# When two charge states are enough

In a semiconductor, the Fermi level $E_F$ tells us how readily electrons fill the available states: the higher it lies, the more of them are filled. Its position follows from one demand, that positive and negative charge cancel. Consider a model crystal with bands close to those of InP and two invented kinds of defect. Defect D can be neutral or carry charge +1 or +2; defect A almost always carries −3. Their numbers were fixed when the crystal was grown at 1060 K, and we assume that they stay fixed at every temperature shown. There are 6.651 D for each A, so each D must supply on average $3/6.651 = 0.4511$ positive charges. This is the grey line in panels (a) and (b).

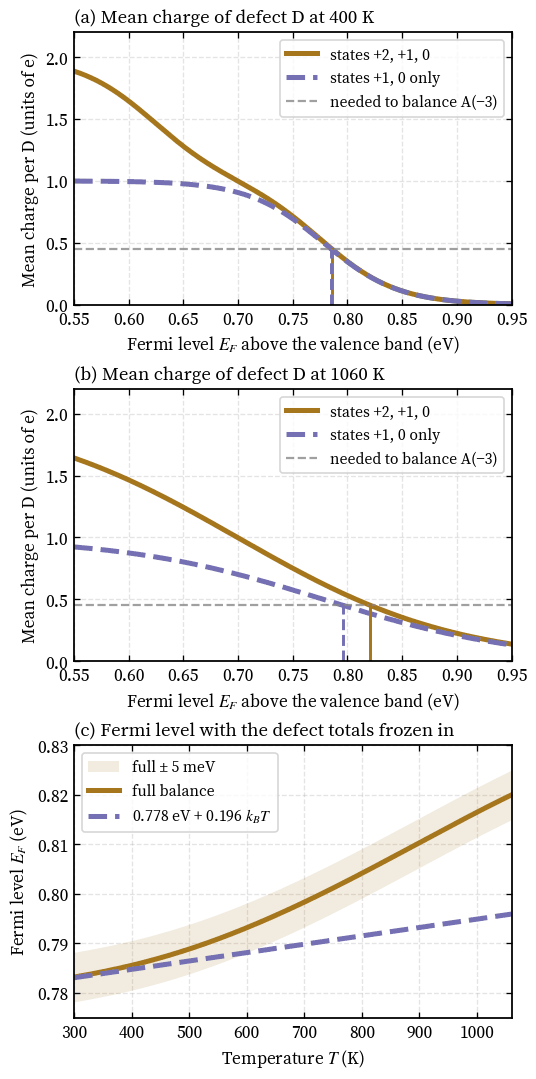

Suppose we ignore the +2 state. Then a fraction 0.4511 of the D defects is charged +1 and 0.5489 is neutral. The two states are equally common when $E_F = 0.778$ eV, and the balance needs

$$E_F = 0.778\ \text{eV} + k_BT\,\ln\frac{0.5489}{0.4511} = 0.778\ \text{eV} + 0.196\,k_BT,$$

where $T$ is the temperature and $k_B$ is Boltzmann's constant. This is the dashed line in panel (c). The solid curve there comes from the full balance, with all charge states and the free electrons and holes.

**Where the formula has to be right.** At the left edge of panel (a), the two curves disagree by nearly a whole charge per defect. Yet this does no harm. The crystal's Fermi level is set where a curve meets the grey line, and there the two curves run together. An approximation needs to be good only at the place where it is used.

**What heat changes.** In panel (b) the curves are still apart when they reach the grey line. Go up from the foot of the dashed vertical line: the solid curve passes about 0.1 charge above the grey line. With the +2 state included, D would supply too much positive charge at this Fermi level. So $E_F$ must rise, putting electrons back on D, until the excess is gone. Near here the solid curve falls by about 0.4 charge over 0.1 eV, a slope of 4 charges per eV. The necessary rise is therefore about

$$\frac{0.1}{4\ \text{eV}^{-1}} = 0.025\ \text{eV}.$$

Compare this with the distance between the feet of the two vertical lines.

Could the free electrons and holes be responsible for the error instead? The solid vertical line in (b) leaves them out, while the solid curve in (c) includes them. Read $E_F$ from both at 1060 K: the values nearly coincide. The +2 state alone accounts for almost the whole error.

**The range.** How good is "good enough"? Let us accept an error of 5 meV, the half-width of the shaded band in (c). The dashed line stays inside the band from 300 K, where the graph starts, to about 600 K. In that range the simple formula will do; above it, up to the 1060 K shown, the +2 state must be counted.

The reason for this limit lies in a ratio. The number of D in state +2, divided by the number in state +1, is

$$\frac{N_{+2}}{N_{+1}} = e^{-(E_F-0.621\ \text{eV})/k_BT},$$

since these two states are equally common at $E_F = 0.621$ eV. At 600 K, $k_BT$ is 0.052 eV and $E_F$ is about 0.793 eV, so the exponent is $-0.172/0.052 \approx -3.3$ and the ratio is about 0.04. At 1060 K the ratio has grown to about 0.11, and every one of these defects counts double in the charge balance. A state may be left out while it is rare enough, and the accuracy we ask for decides how rare that is. If 10 meV were acceptable, the range would reach further: find in panel (c) the temperature at which the gap between the two lines has grown to that size.

Run time: the run behind this took 0.06 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
